Lecturer: A pure lead electrode rests at equilibrium in a methanesulfonate bath at 298 K. The bath contains 0.05 mol/L Pb(II). Now the concentration is raised to 0.5 mol/L. What happens to the exchange current density i₀? Give me the sign first, then the size.

Student: It goes up by the concentration ratio, r = 10. Deposition is first order in Pb(II), so there is nothing left to calculate.

Lecturer: First order at which potential?

Student: At the electrode's potential. Does it matter?

Lecturer: It does, because i₀ is read at the equilibrium potential, and that potential moves when you add Pb(II). Let us fix the premises. The couple Pb²⁺ + 2e⁻ ⇌ Pb alone carries current. The concentration at the surface equals that in the bulk. A supporting electrolyte keeps the activity coefficient of Pb²⁺ and the rate constants the same in both baths. I write c for the Pb(II) concentration divided by 1 mol/L, f for F/(RT), and n = 2 for the electrons in the overall reaction. Both partial current densities are counted as positive. The cathodic one is

i_c = K_c c exp(−α_c f E).

Student: Is that α_c per electron, or for the whole reaction?

Lecturer: For the whole reaction. It is defined by the slope at fixed c: α_c = −(1/f) ∂ln i_c/∂E. No extra n stands in the exponent. For our model bath I assume that the first electron transfer is slow and has a symmetry factor of 0.5. The second electron follows quickly, so α_c = 1/2.

Student: Then let me reason. More Pb²⁺ makes the equilibrium potential more positive. A more positive potential slows the cathodic reaction. So one effect raises i₀ and the other lowers it. Couldn't they cancel, or even reverse the sign?

Lecturer: Put them together and see. The Nernst equation for the pure metal, whose activity is 1, reads

E_eq = E°′ + (1/(nf)) ln c,

where E°′ is the formal potential. Insert it into i_c:

i₀ = K_c c exp(−α_c f E°′) exp(−(α_c/n) ln c)
   = K_c exp(−α_c f E°′) c^(1 − α_c/n).

The direct effect contributes the power 1. The shift of the potential takes away α_c/n. With α_c = 1/2 and n = 2 the order is 3/4, so i₀ rises, but by less than r.

Student: I object. The anodic reaction dissolves a pure metal, and its rate law contains no Pb(II) concentration at all. At equilibrium the two partial currents are equal. So by your own logic i₀ should not depend on c.

Lecturer: Write the anodic law down and apply the same question: at which potential?

Student: i_a = K_a exp(α_a f E). Oh. It has no c, but it has E, and E_eq contains c.

Lecturer: Continue. Set i_a = i_c at equilibrium.

Student: That gives c = (K_a/K_c) exp((α_a + α_c) f E_eq). The Nernst equation says that c is proportional to exp(n f E_eq). For both to hold at every c, I need α_a + α_c = n.

Lecturer: So the anodic side gives i₀ proportional to exp(α_a f E_eq), which is c^(α_a/n), and α_a/n = 1 − α_c/n. Both sides agree. This also settles your worry about the sign. As long as dissolution speeds up with rising potential, α_a is positive, and so is the order.

Student: Then give me the size.

Lecturer: I assume i₀ = 0.2 mA/cm² in the dilute bath. The factor is r^(3/4) = 5.62, so i₀ becomes 1.12 mA/cm². Meanwhile the equilibrium potential has risen by (1/(2f)) ln r = 29.6 mV.

Student: I still think my factor r was right for something.

Lecturer: It was, for a different experiment. That is the second change. A potentiostat holds the electrode at the equilibrium potential of the dilute bath, and then you raise the concentration as before. Predict the net current.

Student: The potential is fixed, so the cathodic partial current goes up by the full factor r. The anodic one stays where it was, since neither E nor anything else in its law has changed. The balance is broken and lead deposits.

Lecturer: And the size?

Student: Before the change, both partial currents were equal to the old i₀. Afterwards the net cathodic current density is (r − 1) times the old i₀, which is 1.80 mA/cm². And α_c has dropped out!

Lecturer: Because nothing moved along the potential axis. Your first-order law describes this experiment. The order 3/4 describes the one in which the electrode follows its equilibrium.

The plot below shows both experiments through the partial current densities at 298 K, for 0.05 and 0.5 mol/L Pb(II), with α_c = 1/2 and i₀ = 0.2 mA/cm² in the dilute bath. At the old equilibrium potential, the cathodic line lies higher by the full factor r, while the anodic line is the same for both baths. The crossing point, which gives i₀, moves up that anodic line to the new equilibrium potential and so rises by less than r.

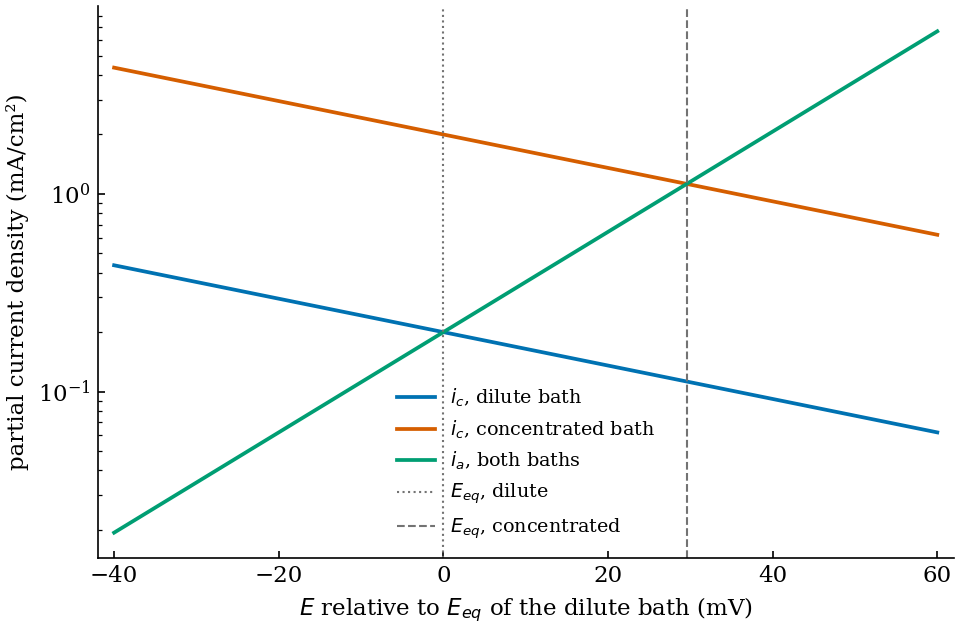

Student: Third change, then, and I choose it. Make the second electron transfer the slow one. The cathodic current then depends more steeply on potential, so I expect i₀ to respond more strongly to concentration.

Lecturer: Reason it through before you calculate. What does a steeper dependence do when E_eq moves up?

Student: It costs more cathodic rate for the same shift. So the response gets weaker. I had the sign backwards.

Lecturer: Now find α_c. In this model the first transfer stays at equilibrium and supplies an intermediate Pb⁺.

Student: The amount of Pb⁺ is then proportional to c exp(−fE). The slow step multiplies this by exp(−fE/2), if I assume the symmetry factor 1/2 again. Together that is c exp(−3fE/2), so α_c = 3/2. It is still first order in c at fixed potential, and the order of i₀ is 1 − 3/4 = 1/4.

Lecturer: With the same assumed starting value, the same rise in concentration multiplies i₀ by r^(1/4) = 1.78. It reaches 0.356 mA/cm² instead of 1.12 mA/cm².

Student: Back to the slow first electron. Fourth change: heat both baths to 333 K. The factor f = F/(RT) gets smaller, so the potential matters less in the exponent. The correction α_c/n should shrink, and the order should move towards 1.

Lecturer: You have followed one of the two places where T appears. Where is the other?

Student: In the Nernst shift. It is proportional to 1/f, so it grows.

Lecturer: And the exponent contains their product, f · (1/(nf)) ln r. The temperature cancels. I assume here that α_c is the same at both temperatures. The shift of E_eq between the two baths goes from 29.6 mV to 33.0 mV, but the ratio of their exchange current densities stays at 5.62.

Student: So heating does nothing to i₀?

Lecturer: That is not what we derived. K_c and E°′ may change with temperature, and i₀ with them. They are common to both baths at a given temperature, so they drop out of the ratio.

Student: In plating, though, I set a current, not an equilibrium. Fifth change: back at 298 K, I hold the net cathodic current density at 2 mA/cm² and raise the concentration from 0.05 to 0.5 mol/L. Does any of this help me?

Lecturer: Let |η| = E_eq − E be the size of the cathodic overpotential. Insert E = E_eq − |η| into the two rate laws and subtract:

i = i₀ [exp(α_c f |η|) − exp(−α_a f |η|)].

What is the sign of the change in |η|?

Student: i is fixed and i₀ rises, so the bracket must fall. The bracket grows with |η|, so |η| must fall too.

Lecturer: Solve the equation numerically with α_c = 1/2 and α_a = 3/2. In the dilute bath |η| is 118.3 mV. In the concentrated one it is 33.5 mV.

Student: So the electrode potential rises by the difference, 84.8 mV.

Lecturer: Relative to what?

Student: Relative to... the equilibrium potential, which has itself gone up. I have to add the Nernst shift.

Lecturer: Yes. Against a fixed reference electrode, with ohmic drop excluded, the potential rises by

84.8 mV + 29.6 mV = 114.3 mV.

You can check this against your second experiment. At the old equilibrium potential, the concentrated bath delivered 1.80 mA/cm². You now ask for 2 mA/cm², so the electrode must sit below that potential. The calculation puts it 3.9 mV below.

Student: One last attempt to catch you out. Suppose I need twice the exchange current density of the dilute bath. I would simply double the Pb(II).

Lecturer: What does an order below 1 say about that?

Student: That doubling is not enough. I have to invert the power law: the concentration must be multiplied by 2^(1/(1 − α_c/n)). For the slow first electron that is 2^(4/3), so I need 0.126 mol/L.

Lecturer: And if the second electron is slow?

Student: The factor is 2^4, and I need 0.800 mol/L. That lies above 0.5 mol/L, so in that model no bath in our concentration range doubles i₀.

Lecturer: Then state the rule that carried you through all of these changes.

Student: First ask what happens to the potential. If it is held, the cathodic partial current follows c to the power 1. If it follows equilibrium, the Nernst shift takes away α_c/n, and i₀ follows c^(1 − α_c/n). If the net current is held, I put the new i₀ into the current–overpotential equation and add the shift of E_eq to get the electrode potential.